# Break-even atom survival for F against F₂ on amorphous silicon

Dear colleague,

Fluorine atoms that survive the path from the source to your amorphous silicon film, and the F₂ formed from those that recombine, remove equal amounts of film when the survival is

$$y_*=\frac{1}{1+2\sqrt2\,e_{\mathrm F}/e_{\mathrm F_2}} .$$

Below I derive this twice, first from the flux onto the film and then from the history of single particles. After that I list what each route assumes and turn the result into quantities you can measure.

## Conventions

Let $n$ be the number of fluorine nuclei per volume in the gas next to the film, counted whether they are free or bound. All of them are in F or F₂. The survival $y$ is the fraction of these nuclei that are present as free atoms. An F₂ molecule holds two nuclei, so the particle densities are

$$n_{\mathrm F}=y\,n,\qquad n_{\mathrm F_2}=\frac{(1-y)\,n}{2}.$$

The yield $e_{\mathrm F}$ is the number of film atoms removed by F divided by the number of F impacts, and impacts that remove nothing are included in the count. The yield $e_{\mathrm F_2}$ is defined in the same way per impact of a whole molecule, not per nucleus. Both yields are positive. Each removed film atom is credited to one impact. Both species have the temperature $T$. The mass of F is $m$ and that of F₂ is $2m$.

## First derivation: flux onto the film

Take a species of mass $M$ and density $n_M$, and let $u$ be its velocity component towards the film. In a Maxwell gas at rest the probability density of $u$ is

$$f(u)=\sqrt{\frac{M}{2\pi k_BT}}\;\exp\!\left(-\frac{Mu^2}{2k_BT}\right).$$

Particles with component $u>0$ that reach a unit area within a short time $dt$ come from a layer of thickness $u\,dt$. The number of impacts per area and time is therefore

$$\Gamma_M=n_M\int_0^\infty u\,f(u)\,du .$$

With $\int_0^\infty u\,e^{-\alpha u^2}du=1/(2\alpha)$ and $\alpha=M/(2k_BT)$, the integral gives

$$\Gamma_M=n_M\sqrt{\frac{M}{2\pi k_BT}}\;\frac{k_BT}{M}=n_M\sqrt{\frac{k_BT}{2\pi M}} .$$

Now insert the two densities and masses. The film atoms removed per area and time are

$$R_{\mathrm F}=e_{\mathrm F}\,y\,n\sqrt{\frac{k_BT}{2\pi m}},$$

$$R_{\mathrm F_2}=e_{\mathrm F_2}\,\frac{(1-y)\,n}{2}\sqrt{\frac{k_BT}{4\pi m}}
=\frac{e_{\mathrm F_2}(1-y)\,n}{2\sqrt2}\sqrt{\frac{k_BT}{2\pi m}} .$$

The factor 2 in the last denominator comes from pairing the nuclei, and the factor $\sqrt2$ comes from the lower speed of the heavier molecule. Setting $R_{\mathrm F}=R_{\mathrm F_2}$ cancels $n$ and the common root:

$$e_{\mathrm F}\,y=\frac{e_{\mathrm F_2}(1-y)}{2\sqrt2}
\quad\Longrightarrow\quad
\frac{1-y}{y}=2\sqrt2\,\frac{e_{\mathrm F}}{e_{\mathrm F_2}} .$$

The left side is $1/y-1$. Adding 1 and inverting gives $y_*$ as stated at the top.

## Second derivation: following single particles

This route evaluates no flux integral. It compares the paths of an atom and a molecule, and then does the accounts for each fluorine nucleus.

Place the gas between the film at $x=0$ and a parallel wall at $x=L$. Particles fly freely and are reflected like light from a mirror. A particle with velocity component $v_x$ needs the time $2L/|v_x|$ for a round trip and meets the film once per trip. Averaged over its starting phase, it meets the film $|v_x|t/(2L)$ times during a time $t$. When a particle is consumed, the supply replaces it with one of the same kind and motion, so the composition is held.

Introduce the scaled velocity $\mathbf w=\sqrt M\,\mathbf v$. The kinetic energy is then $w^2/2$ for either species, and $d^3w=M^{3/2}d^3v$. The thermal distribution becomes

$$\left(\frac{M}{2\pi k_BT}\right)^{3/2}e^{-Mv^2/(2k_BT)}\,d^3v
=\frac{e^{-w^2/(2k_BT)}}{(2\pi k_BT)^{3/2}}\,d^3w .$$

The mass has dropped out. Each atomic path therefore has a molecular partner with the same $\mathbf w$ and the same statistical weight. The partner runs along the same line, but its speed is lower by the factor $\sqrt2$. The mean number of film impacts per particle and time is

$$\nu_M=\frac{\langle|w_x|\rangle}{2L\sqrt M},$$

where the average $\langle|w_x|\rangle$ is common to both species and need not be evaluated. It follows that

$$\nu_{\mathrm F_2}=\frac{\nu_{\mathrm F}}{\sqrt2}.$$

Next, do the accounts per nucleus. A nucleus that is a free atom removes $\nu_{\mathrm F}e_{\mathrm F}$ film atoms per time. A nucleus bound in F₂ shares the work of its molecule with one partner, so its share is

$$\frac{\nu_{\mathrm F_2}e_{\mathrm F_2}}{2}=\frac{\nu_{\mathrm F}\,e_{\mathrm F_2}}{2\sqrt2}.$$

Of $N$ nuclei in the gap, $yN$ are free and $(1-y)N$ are bound. Equal removal by the two groups requires

$$yN\,\nu_{\mathrm F}e_{\mathrm F}=(1-y)N\,\frac{\nu_{\mathrm F}\,e_{\mathrm F_2}}{2\sqrt2}.$$

Cancel $N\nu_{\mathrm F}$ and divide by $y\,e_{\mathrm F_2}/(2\sqrt2)$. This gives $2\sqrt2\,e_{\mathrm F}/e_{\mathrm F_2}=1/y-1$, and hence

$$y_*=\frac{1}{1+2\sqrt2\,e_{\mathrm F}/e_{\mathrm F_2}} .$$

## What each route assumes

Both routes use the conventions above: fluorine present as F and F₂, a composition $y$ taken at the film, and yields averaged over the impacts that occur there. Beyond this they differ.

| | Flux route | Particle route |
|---|---|---|
| Velocities | Maxwell distribution at the film, no net drift | same distribution of $\mathbf w$ for both species |
| Geometry | flat film element, uniform density in the thin layer before it | free flight between parallel mirror walls |
| Accounts | per area of film | per fluorine nucleus |
| Extra output | absolute removal rates | ratio of removal rates |

The particle route used the Maxwell form to show that the distribution of $\mathbf w$ is common to both species. If that common distribution is given as a premise instead, the remaining steps hold without the Maxwell form. The yields are then averages over the impacts of that gas.

Neither route requires the yields to be independent of composition. If their ratio depends on $y$, the break-even condition becomes an equation to be solved for $y$, with the ratio on its right side taken at that same $y$.

## A model film at 500 K

Take gas and film at 500 K. For the model I assume $e_{\mathrm F}=$ 0.02 and $e_{\mathrm F_2}=$ 0.001, a fluorine density $n=$ 10²¹ m⁻³, and a film density of 5 × 10²⁸ silicon atoms per m³. The yields are taken as independent of $y$. With an atomic mass of 18.998 amu, the results are:

| Quantity in the model | Value |
|---|---|
| Break-even survival $y_*$ | 0.0174 |
| Thickness removed by F at break-even | 1.30 nm/s |
| Thickness removed by F₂ at break-even | 1.30 nm/s |
| Sum of the two | 2.59 nm/s |

These values belong to the model, since they rest on the assumed yields and densities. The density $n$ sets the thickness rates but cancels from $y_*$. Temperature enters $y_*$ through the yields alone, because the common thermal speed factor cancels.

At any other survival, the ratio of the two contributions is

$$\frac{R_{\mathrm F}}{R_{\mathrm F_2}}=2\sqrt2\,\frac{e_{\mathrm F}}{e_{\mathrm F_2}}\,\frac{y}{1-y}.$$

This ratio increases with $y$, so atoms remove more film than F₂ above $y_*$ and less below it. For a survival of 0.05, the model gives a ratio of 2.98.

If the two yields were equal, break-even would lie at $y_*=$ 0.261. Even then the free atoms are the minority of the nuclei, because each atom arrives faster and does not share its impact with a second nucleus.

The plot below shows the break-even survival $y_*$ against the yield ratio $e_{\mathrm F}/e_{\mathrm F_2}$, the only quantity on which it depends. It stays close to 1 while F₂ has by far the higher yield per impact, and falls nearly in inverse proportion to the ratio once F has the much higher yield. The vertical lines mark equal yields and the model film, whose ratio is 20.

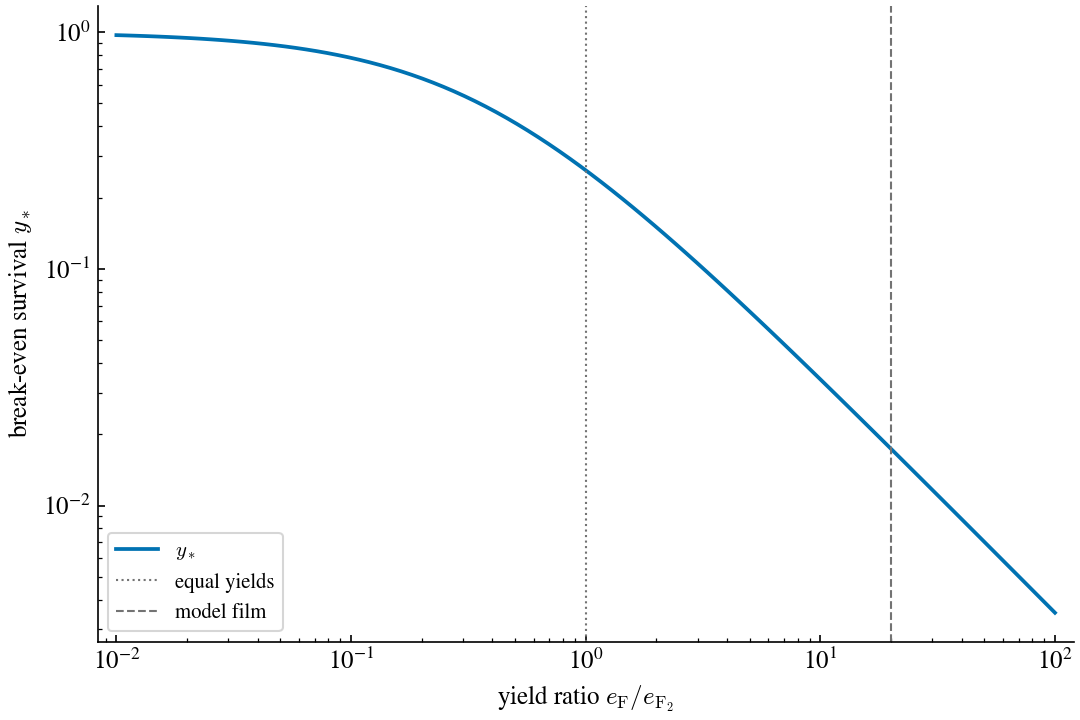

## Forms for your measurements

**From partial pressures.** For ideal gases at one temperature, the pressure ratio equals the ratio of particle densities:

$$\frac{p_{\mathrm F}}{p_{\mathrm F_2}}=\frac{2y}{1-y}.$$

At break-even this becomes

$$\left(\frac{p_{\mathrm F}}{p_{\mathrm F_2}}\right)_*=\frac{e_{\mathrm F_2}}{\sqrt2\,e_{\mathrm F}},$$

which is 0.0354 in the model. The pressure ratio carries $\sqrt2$ where the survival formula carries $2\sqrt2$, because pressure counts particles and $y$ counts nuclei.

**From two removal rates.** Suppose the yields do not depend on $y$, and keep $n$, the temperature and the film density fixed. The total thickness rate $H$ is then linear in $y$:

$$H(y)=H_0+(H_1-H_0)\,y .$$

Here $H_0$ is the rate with all fluorine as F₂, and $H_1$ is the rate with all fluorine as atoms. Two readings $H_a$ and $H_b$ at different survivals $y_a$ and $y_b$ give

$$H_0=\frac{y_bH_a-y_aH_b}{y_b-y_a},\qquad
H_1=H_0+\frac{H_b-H_a}{y_b-y_a}.$$

The atoms contribute $H_1y$ and the molecules $H_0(1-y)$. Equating the two gives

$$y_*=\frac{H_0}{H_0+H_1}.$$

You can therefore find the break-even point without knowing either yield or the film density separately.

**Error in the yield ratio.** Write $r=e_{\mathrm F}/e_{\mathrm F_2}$. Differentiating $y_*=1/(1+2\sqrt2\,r)$ gives

$$\frac{dy_*}{y_*}=-(1-y_*)\,\frac{dr}{r}.$$

To first order, a small relative error in $r$ passes into $y_*$ with the opposite sign and the factor $1-y_*$, which is 0.983 for the model film.

With best regards,

E.